## Where are the diffuse planes from K ions in hollandite channels?

I'm modelling parallel hollandite-type channels. Each is a long row of fixed sites, occupied by K or vacant, with assumed spacing $a=$ 0.3 nm and assumed occupancy $c=$ 0.6. Along a channel the occupations $s_n\in\{0,1\}$ form a stationary Markov chain with assumed neighbour correlation $\alpha=$ −0.5; different channels are uncorrelated. At which $h=qa/2\pi$ does the diffuse scattering peak, where $q$ is the component of $\mathbf Q$ along the channels? And what changes for uncorrelated ordered layers, or for displacements instead of vacancies?

---

## Answer

The maxima lie at half-integer $h$. I use kinematic scattering with phases $e^{i\mathbf Q\cdot\mathbf r}$, and write the diffuse intensity per site as $c(1-c)|f|^2S$, with $f$ the scattering amplitude of K.

### Wrong attempt

Correlations decay over $\xi=-a/\ln|\alpha|$, so put

$$\frac{\langle\Delta s_0\Delta s_n\rangle}{c(1-c)}=e^{-|n|a/\xi},\qquad \Delta s_n=s_n-c .$$

Summing over $n$ gives

$$S_{\rm wrong}=\frac{1-\alpha^2}{1+\alpha^2-2|\alpha|\cos qa},$$

with maxima of height 3 at integer $h$. **This answer is wrong.**

### The symptom

Transform back to the neighbour correlation:

$$\int_0^1 S_{\rm wrong}\cos(2\pi h)\,dh=|\alpha|.$$

This is 0.500, but the input was −0.5. The site next to a vacancy would be vacant with probability $1-c(1-|\alpha|)=$ 0.700, whereas the model has $1-c(1-\alpha)=$ 0.100.

### The faulty line

It is the first equation. The exponential equals $|\alpha|^{|n|}$, which drops the factor $(-1)^n$ that a negative $\alpha$ carries. The length $\xi$ describes the envelope and holds no sign.

### Mended derivation

The Markov rule is $P(s_{n+1}=1\mid s_n)=c+\alpha\,\Delta s_n$. The mean of $\Delta s_{n+1}$ at given $s_n$ is therefore $\alpha\,\Delta s_n$, and iteration gives

$$\langle\Delta s_0\Delta s_n\rangle=c(1-c)\,\alpha^{|n|}.$$

Pairs in different channels drop out, so for $|\alpha|<1$

$$S=\sum_{n=-\infty}^{\infty}\alpha^{|n|}e^{inqa}=\frac{1-\alpha^2}{1+\alpha^2-2\alpha\cos qa}.$$

$S$ depends on $q$ alone, so its maxima form planes normal to the channels. For $\alpha<0$ the denominator is smallest at $\cos qa=-1$, that is, at $h=m+\tfrac12$ with integer $m$. The height there is $(1-\alpha)/(1+\alpha)=$ 3.

Restoring the sign, from $|\alpha|^{|n|}$ to $\alpha^{|n|}$, moves the maxima from integer to half-integer $h$. The plot shows $S$ and $S_{\rm wrong}$ over one period in $h$, with $\alpha=$ −0.5 held fixed. The two peaks have the same height and shape, but $S$ has its minimum where $S_{\rm wrong}$ has its maximum.

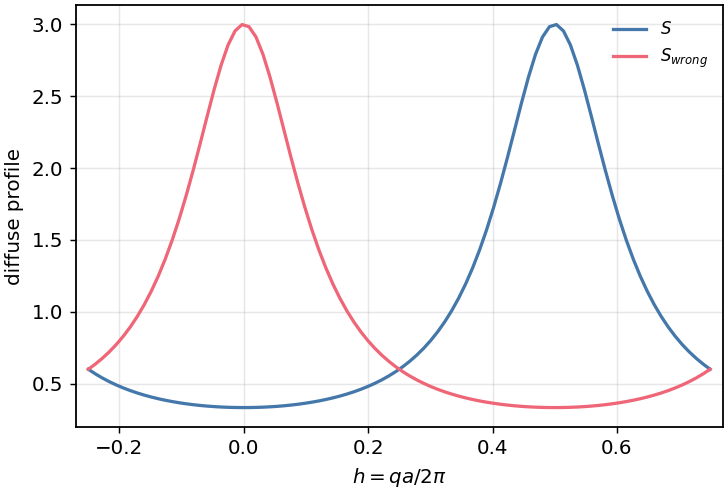

### Size of the error

- **Position:** the planes are misplaced by half a period, $\pi/a=$ 10.5 nm⁻¹.
- **Intensity at integer $h$:** the correct $S$ is 0.333, so the wrong profile is too large by a factor $\left(\frac{1+|\alpha|}{1-|\alpha|}\right)^2=$ 9.
- **Correlation length:** $\xi=$ 0.433 nm in both versions, so the width doesn't reveal the slip.

### Layers and displacements

**Layers.** Let all $N$ sites $\mathbf R$ of a periodic layer share one $\Delta s$, independent from layer to layer. Then $S=\frac1N\left|\sum_{\mathbf R}e^{i\mathbf Q\cdot\mathbf R}\right|^2$. For large $N$ this is concentrated at the in-plane reciprocal-lattice vectors and doesn't depend on the component of $\mathbf Q$ normal to the layer: rods.

**Displacements.** Let every channel site be occupied but shifted by $\sigma_n\boldsymbol\delta$, where $\sigma_n=\pm1$ are equally likely, $\langle\sigma_0\sigma_n\rangle=\alpha^{|n|}$, and channels are again uncorrelated. Since $e^{i\sigma\mathbf Q\cdot\boldsymbol\delta}=\cos(\mathbf Q\cdot\boldsymbol\delta)+i\sigma\sin(\mathbf Q\cdot\boldsymbol\delta)$, the diffuse intensity per site is

$$|f|^2\sin^2(\mathbf Q\cdot\boldsymbol\delta)\,S\simeq|f|^2(\mathbf Q\cdot\boldsymbol\delta)^2S\qquad(|\mathbf Q\cdot\boldsymbol\delta|\ll1).$$

The same $S$ appears, so the sign of $\alpha$ matters here in the same way.